## How are the Jahn–Teller splittings of the A and C bands of an s² ion related?

**Question.** I am working on KCl:In⁺. The A and C absorption bands both belong to the excitation $s^2\to sp$, and I write the A state as $\mu\,|{}^3T_{1u}\rangle+\nu\,|{}^1T_{1u}\rangle$. From the spectrum I would take the dipole ratio $R=\mu^2/\nu^2$. How do the $e_g$ and $t_{2g}$ Jahn–Teller couplings of the two bands depend on $R$? Do the splittings approach a fixed ratio for large $R$, does that ratio carry a sign, and where does a $T^{1/2}$ law come from?

## Answer

Both bands inherit the Jahn–Teller matrix of a single $p$ electron, multiplied by a number:

$$g_A=\frac{2-R}{2(R+1)},\qquad g_C=\frac{2R-1}{2(R+1)},\qquad \frac{g_A}{g_C}=\frac{2-R}{2R-1}\;\xrightarrow{R\to\infty}\;-\frac12 .$$

The ratio of the splittings themselves, which are positive, is $|2-R|/|2R-1|$. The minus sign says that a given distortion orders the A levels oppositely to the C levels. The derivation follows.

### 1. Premises

1. The ion sits on a site of symmetry $O_h$. Its excited configuration has one electron in an $a_{1g}$ orbital $s$ and one in the $t_{1u}$ orbitals $p_x,p_y,p_z$. The same real orbitals serve for singlet and triplet.
2. A lattice displacement $Q$, measured from the ground-state equilibrium, acts through a spin-independent one-electron potential $v$ that is linear in $Q$. The Coulomb, exchange and spin–orbit parameters do not depend on $Q$.
3. Spin–orbit coupling mixes the two $T_{1u}$ terms. The levels it produces lie far enough apart, compared with the matrix elements of $v$ between them, that $v$ is kept to first order, inside each level.
4. Absorption is vertical, with dipole elements independent of $Q$. The ground-state lattice is harmonic and classical. Section 7 replaces the classical distribution by the quantum one.

### 2. The coupling of one $p$ electron

Let $V_{ij}=\langle p_i|v|p_j\rangle$. This matrix is real and symmetric, and the symmetric square of $T_{1u}$ is $A_{1g}+E_g+T_{2g}$. So the linear coupling contains modes of these three symmetries. Define the matrices

$$U_2=\tfrac{1}{\sqrt2}\,\mathrm{diag}(1,-1,0),\qquad U_3=\tfrac{1}{\sqrt6}\,\mathrm{diag}(-1,-1,2)$$

for $e_g$. For $t_{2g}$, let $U_4$ have the elements $1/\sqrt2$ at positions $yz$ and $zy$ and zeros elsewhere, and let $U_5$ and $U_6$ be the same for $zx$ and $xy$. All five are traceless and obey $\mathrm{tr}(U_mU_n)=\delta_{mn}$. The Jahn–Teller part of $V$ is

$$V_J=b\,(Q_2U_2+Q_3U_3)+c\,(Q_4U_4+Q_5U_5+Q_6U_6),$$

with one constant for each symmetry. The $a_{1g}$ part is a multiple of the unit matrix.

The two-electron orbital functions are $(s\,p_i\pm p_i\,s)/\sqrt2$, with the plus sign for the singlet and the minus sign for the triplet. The matrix element of $v(1)+v(2)$ between functions $i$ and $j$ of one kind has direct terms $V_{ij}+\delta_{ij}v_{ss}$. The exchange-type terms contain the overlap $\langle s|p_i\rangle=0$ as a factor and vanish. Both spin multiplicities thus have the same orbital matrix.

The number $v_{ss}$ has an $a_{1g}$ part alone, because $A_{1g}\otimes A_{1g}=A_{1g}$. The ground configuration $s^2$ shifts by $2v_{ss}$. The transition energy therefore changes by $V_{ij}-\delta_{ij}v_{ss}$, and its Jahn–Teller part is $V_J$.

### 3. The triplet $T_{1u}$ level carries $-\tfrac12V_J$

Let $|\sigma_x\rangle,|\sigma_y\rangle,|\sigma_z\rangle$ be the Cartesian triplet spin functions, which transform as an axial vector ($T_{1g}$). The orbital functions form a polar vector ($T_{1u}$). Their product decomposes as

$$T_{1u}\otimes T_{1g}=A_{1u}+E_u+T_{1u}+T_{2u},$$

so $T_{1u}$ occurs once. It is the cross product

$$|T_k\rangle=\frac1{\sqrt2}\sum_{ij}\epsilon_{kij}\,|p_i\rangle|\sigma_j\rangle .$$

The factor $1/\sqrt2$ normalises it, since two terms of unit magnitude contribute for each $k$. The potential leaves the spin unchanged, hence

$$\langle T_k|V|T_l\rangle=\frac12\sum_{i,i',j}\epsilon_{kij}\,\epsilon_{li'j}\,V_{ii'} .$$

Insert $\sum_j\epsilon_{kij}\epsilon_{li'j}=\delta_{kl}\delta_{ii'}-\delta_{ki'}\delta_{il}$:

$$\langle T_k|V|T_l\rangle=\frac12\left(\delta_{kl}\,\mathrm{tr}V-V_{lk}\right).$$

There are two cases.

- For $a_{1g}$ modes, $V=v_0\mathbf 1$. The result is $\tfrac12(3v_0-v_0)=v_0$, the full coupling.
- For $e_g$ and $t_{2g}$ modes, $\mathrm{tr}V_J=0$ and $V_J$ is symmetric. The result is $-\tfrac12V_J$.

The reversal has a simple reading. The state $|T_z\rangle$ is built from $p_x$ and $p_y$ in equal parts and contains no $p_z$. Its energy shift is the mean of the $p_x$ and $p_y$ shifts, and for a traceless diagonal $V_J$ this mean is minus one half of the $p_z$ shift.

The singlet states $|S_k\rangle=|p_k\rangle|\text{singlet}\rangle$ carry $+V_J$. Matrix elements of $V$ between $|T_k\rangle$ and $|S_l\rangle$ vanish, because the spin functions are orthogonal.

### 4. Mixing by spin–orbit coupling

Spin–orbit coupling is invariant under joint rotations of orbit and spin belonging to $O_h$. It therefore connects $|T_k\rangle$ to $|S_k\rangle$ with the same amplitude for each $k$. With phases chosen to make this amplitude real, the two levels are

$$|A_k\rangle=\mu|T_k\rangle+\nu|S_k\rangle,\qquad |C_k\rangle=-\nu|T_k\rangle+\mu|S_k\rangle,\qquad \mu^2+\nu^2=1 .$$

The electric dipole operator does not act on spin and the ground state is a singlet. If $d$ is the dipole element to $|S_k\rangle$, the strengths are $\nu^2d^2$ for A and $\mu^2d^2$ for C. Their quotient, C over A, is

$$R=\frac{\mu^2}{\nu^2},\qquad \mu^2=\frac{R}{R+1},\qquad \nu^2=\frac1{R+1}.$$

Thus $R$ is a ratio of *squared* dipole elements. The absorption coefficient contains one further factor of photon energy $E$, so $R$ is the ratio of the areas under (absorption coefficient)$/E$, with the local-field and refractive-index factors taken equal for both bands.

The Jahn–Teller matrices follow by adding the triplet and singlet parts:

$$\langle A_k|V_J|A_l\rangle=\left(-\tfrac12\mu^2+\nu^2\right)(V_J)_{kl}=\frac{2-R}{2(R+1)}(V_J)_{kl}=g_A(V_J)_{kl},$$

$$\langle C_k|V_J|C_l\rangle=\left(-\tfrac12\nu^2+\mu^2\right)(V_J)_{kl}=\frac{2R-1}{2(R+1)}(V_J)_{kl}=g_C(V_J)_{kl}.$$

The same factor multiplies the $e_g$ and the $t_{2g}$ terms. For $a_{1g}$ modes both factors are $\mu^2+\nu^2=1$. The block between the levels is $\langle A_k|V_J|C_l\rangle=\tfrac32\mu\nu\,(V_J)_{kl}$; premise 3 drops it, together with the elements leading to the $A_{1u}$, $E_u$ and $T_{2u}$ levels.

### 5. What the ratio says

The sum $g_A+g_C=\tfrac12$ does not depend on $R$. It equals the sum of the pure-triplet factor $-\tfrac12$ and the pure-singlet factor $1$, as the invariance of a trace under mixing requires.

For the quotient,

$$\frac{g_A}{g_C}=\frac{2-R}{2R-1},\qquad \frac{d}{dR}\,\frac{g_A}{g_C}=-\frac{3}{(2R-1)^2}.$$

It falls monotonically for $R>\tfrac12$:

- At $R=1$ it equals $1$: equal mixtures have equal couplings.
- At $R=2$ it is zero. The triplet and singlet contributions to A cancel, and A has no first-order Jahn–Teller coupling.
- For $R>2$ it is negative, and its magnitude rises towards $\tfrac12$ from below.

To see the sign, take a tetragonal distortion with $Q_3$ alone. The state of band $X$ that absorbs $z$-polarised light shifts by $2g_XbQ_3/\sqrt6$, and the $x$ and $y$ states shift by $-g_XbQ_3/\sqrt6$. For $R>2$, a distortion that raises the $z$ component of C lowers the $z$ component of A.

The plot below shows the factors $g_A$ and $g_C$ and their quotient against $R$, which is the only parameter they depend on. The factor $g_A$ and the quotient change sign together at $R=2$, while $g_C$ stays positive. Towards large $R$ the quotient levels off just above its limit $-\tfrac12$.

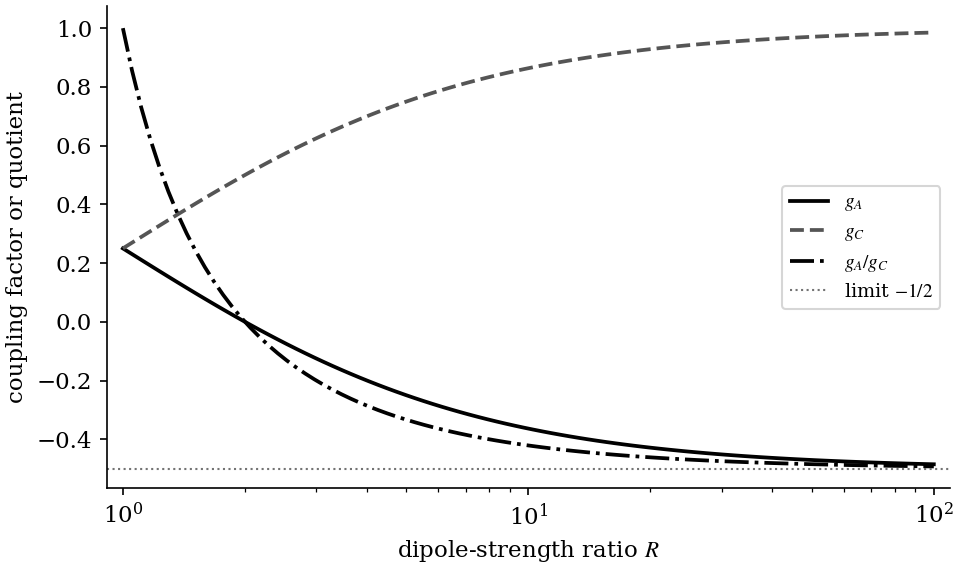

### 6. Thermal splitting and the $T^{1/2}$ law

Let the ground-state energy of the Jahn–Teller modes be

$$\tfrac12K_E(Q_2^2+Q_3^2)+\tfrac12K_T(Q_4^2+Q_5^2+Q_6^2).$$

The Boltzmann distribution makes the coordinates independent Gaussian variables of zero mean, with variance $k_BT/K_E$ for $e_g$ and $k_BT/K_T$ for $t_{2g}$.

**Scaling of the whole band.** Write $Q_m=\sqrt{k_BT}\,q_m$. The distribution of the $q_m$ contains no temperature. Let $\lambda_i(q)$ be the three eigenvalues of $V_J(q)$. Since $V_J$ is linear, the levels of band $X$ at a frozen displacement lie at

$$E_X+g_X\sqrt{k_BT}\;\lambda_i(q),\qquad i=1,2,3 .$$

The eigenvectors are orthonormal combinations of the $x,y,z$ states, so after averaging over polarisation each level has the same strength. The thermal average in a cubic crystal is itself independent of polarisation. Apart from the factor $E$ in the absorption coefficient, the normalised band is the density of these levels. Changing the sign of every $q_m$ leaves the distribution unchanged and reverses every $\lambda_i$, so the density is symmetric about $E_X$ and depends on $|g_X|$.

With the $a_{1g}$ coupling set to zero, bands A and C therefore have one common shape, stretched by $|g_X|\sqrt{k_BT}$. Any separation between features of that shape grows as $T^{1/2}$ and has the ratio $|g_A/g_C|$ between the bands.

**A definite measure.** For three levels with zero sum,

$$\sum_{i<j}(\lambda_i-\lambda_j)^2=3\sum_i\lambda_i^2=3\,\mathrm{tr}V_J^2 .$$

The mean square separation over the three pairs is thus $\mathrm{tr}V_J^2=b^2(Q_2^2+Q_3^2)+c^2(Q_4^2+Q_5^2+Q_6^2)$. Its thermal average defines the root-mean-square splitting $S$ of the bare $p$ level:

$$S^2=k_BT\left(\frac{2b^2}{K_E}+\frac{3c^2}{K_T}\right),\qquad S_A=|g_A|\,S,\qquad S_C=|g_C|\,S .$$

Hence

$$\boxed{\;\frac{S_A}{S_C}=\left|\frac{2-R}{2R-1}\right|,\qquad S_A,\,S_C\propto T^{1/2}\;}$$

This $S$ is a splitting of levels, and it need not show as separate peaks. With $e_g$ coupling alone the matrix is diagonal, and each diagonal element is a Gaussian variable of variance $2b^2k_BT/(3K_E)$. The band is then a single Gaussian, although the levels are split at almost every displacement.

**Adding the $a_{1g}$ modes.** They shift all levels of both bands by an independent Gaussian amount of variance $w^2\propto T$. Each band is convolved with the same Gaussian, so the $T^{1/2}$ scaling of its shape survives, but for $R\neq1$ the total widths no longer have the ratio $|g_A/g_C|$. The mean square of the three eigenvalues is $\mathrm{tr}V_J^2/3$, so the band variances are

$$\sigma_X^2=w^2+\tfrac13g_X^2S^2,\qquad \sigma_C^2-\sigma_A^2=\frac{R-1}{4(R+1)}\,S^2 .$$

The second relation uses $g_C^2-g_A^2=\tfrac12(g_C-g_A)=3(R-1)/[4(R+1)]$. It removes the unknown $w$, so for $R\neq1$ two band variances and $R$ determine $S$, and with it $S_A$ and $S_C$.

### 7. Where "classically" enters

For a quantum oscillator of frequency $\omega$, half of the mean energy is potential energy:

$$\tfrac12K\langle Q^2\rangle=\tfrac12\hbar\omega\left(\langle n\rangle+\tfrac12\right)=\tfrac14\hbar\omega\coth x,\qquad x=\frac{\hbar\omega}{2k_BT}.$$

So $\langle Q^2\rangle=(k_BT/K)\,x\coth x$. If all Jahn–Teller modes share one $\omega$, both $S_A$ and $S_C$ are multiplied by $\sqrt{x\coth x}$. This factor tends to 1 for $x\to0$, which gives the $T^{1/2}$ law. The ratio $S_A/S_C$ keeps its value at every temperature, because the factor cancels.

### 8. Numerical illustration: a model of KCl:In⁺

Let the $Q_m$ be the dimensionless components of a uniform traceless strain, $e=\sum_mQ_mU_m$, in a block of KCl around the ion. I assume that the block has the volume $a^3$ of one cubic cell and the elastic constants of the host. Inserting $e$ into the cubic elastic energy density gives

$$\tfrac12(C_{11}-C_{12})(Q_2^2+Q_3^2)+\tfrac12(2C_{44})(Q_4^2+Q_5^2+Q_6^2),$$

and therefore $K_E=(C_{11}-C_{12})a^3$ and $K_T=2C_{44}a^3$.

The compiled values for KCl are $a$ = 6.29 Å (300 K; Wikipedia) and $C_{11}$ = 40.78 GPa, $C_{12}$ = 6.9 GPa, $C_{44}$ = 6.33 GPa (Oses 2018, temperature not stated). I take them as constant in temperature. They give $K_E$ = 52.6 eV and $K_T$ = 19.7 eV.

The remaining parameters are assumed: $R$ = 8, $b$ = 1.5 eV and $c$ = 1 eV per unit strain coordinate, and a common quantum $\hbar\omega$ = 10 meV. The splittings below are results of this model.

The factors are $g_A$ = −0.333 and $g_C$ = 0.833. The classical formulas give:

| $T$ (K) | $S$, bare $p$ level (meV) | $S_A$ (meV) | $S_C$ (meV) |
|---|---|---|---|
| 200 | 64.1 | 21.4 | 53.4 |
| 300 | 78.5 | 26.2 | 65.4 |

At both temperatures $S_A/S_C$ = 0.400, below the limit of one half, and the opposite signs of $g_A$ and $g_C$ give the two bands opposite level orders. From the lower to the higher temperature each splitting grows by the factor 1.22, which is $\sqrt{T_{\text{high}}/T_{\text{low}}}$. The quantum factor $\sqrt{x\coth x}$ would raise the splittings by 1.4 % at 200 K and by 0.62 % at 300 K.